# Which Curve Is the Electron Repulsion?

In a model of selenium, p orbitals form chains along three axes. Along each chain, every three orbitals share four electrons, either as a dimer (one short bond) plus a lone pair or as a trimer (two equal short bonds). A bond with hopping $t$ costs a repulsion $At^m$, where $m$ is its hardness and $A$ a constant. Electron repulsion, estimated to first order at fixed bond length, is divided by an assumed screening factor $s$. Positive values favour dimers, which give selenium its two neighbours per atom.

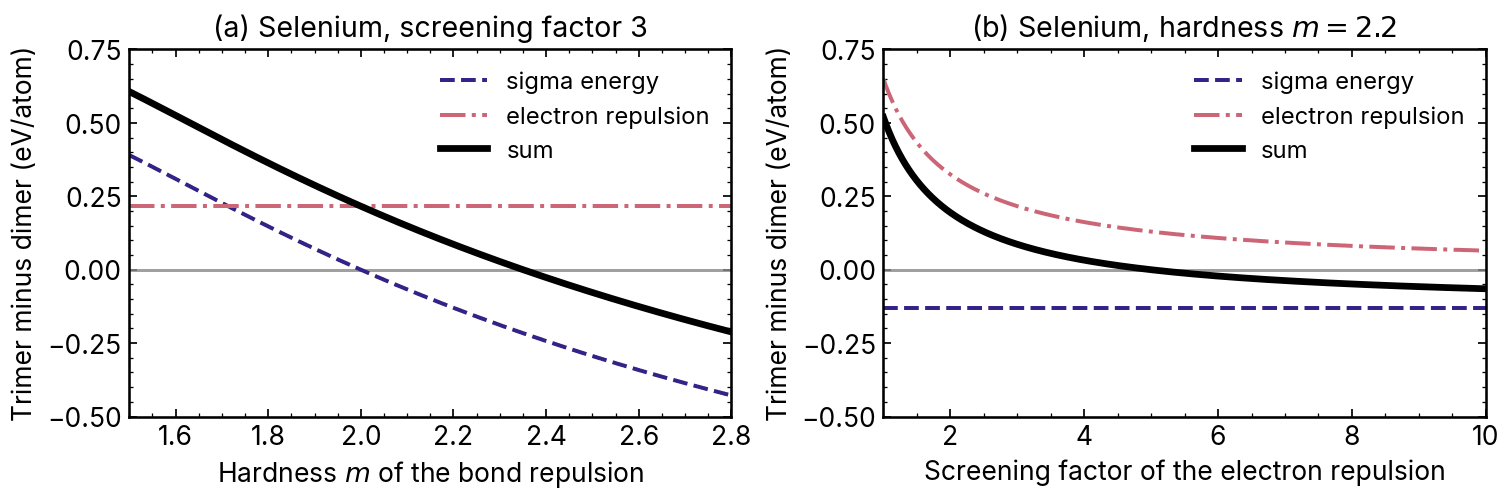

**Task.** Cover the legends. From shape alone, identify the bond (sigma) energy, the electron repulsion and their sum. Then decide where either contribution can be neglected.

**Line of reasoning**

1. **Start in panel (b).** A screened repulsion must vary as $1/s$, so doubling $s$ halves it. The dash-dotted curve passes: about 0.32 eV at $s=2$, about 0.16 eV at $s=4$. The solid curve fails, since it changes sign. The dashed line ignores screening altogether, so it is the bond energy, and the solid curve is the sum.

2. **Check in panel (a).** The repulsion is now flat, and two falling curves remain. Minimizing $-ct+nAt^2$ gives $-c^2/(4nA)$. A dimer has $c=2$, $n=1$; a trimer has $c=2\sqrt2$, $n=2$. Both give $-1/A$, so the bond energy must vanish at $m=2$. Only one falling curve does.

3. **Find where the bond energy is negligible.** Between $m=1.8$ and $2.2$ the dashed curve drops from about 0.15 to −0.13 eV, a slope near −0.7 eV per unit of $m$. It stays below a tenth of the 0.22 eV repulsion only within about 0.03 of $m=2$.

4. **Find where the repulsion is the larger term.** This range has two differently marked ends in panel (a). On the left, the dashed and dash-dotted curves cross. On the right, the solid curve meets zero, because the two terms are equal and opposite. Only between $m=2$ and that right-hand end does repulsion reverse the verdict of the bond energy.

5. **Look for a range where repulsion is negligible.** There is none in either panel. At both ends of (a) it is still more than half the size of the bond energy. In (b), divide its value at $s=1$ by the depth of the dashed line: the quotient is the screening at which the solid curve changes sign. Reducing repulsion to a tenth of the bond energy takes ten times that screening, far beyond the axis.

**Answer.** Dashed is bond energy, dash-dotted is repulsion, solid is the sum. The bond energy can be dropped in a sliver around $m=2$; the repulsion nowhere in the ranges drawn. The sign of the sum ranks only these two structures: at $m=2.2$ an undistorted chain already has slightly lower bond energy than the dimers, and its repulsion was not evaluated.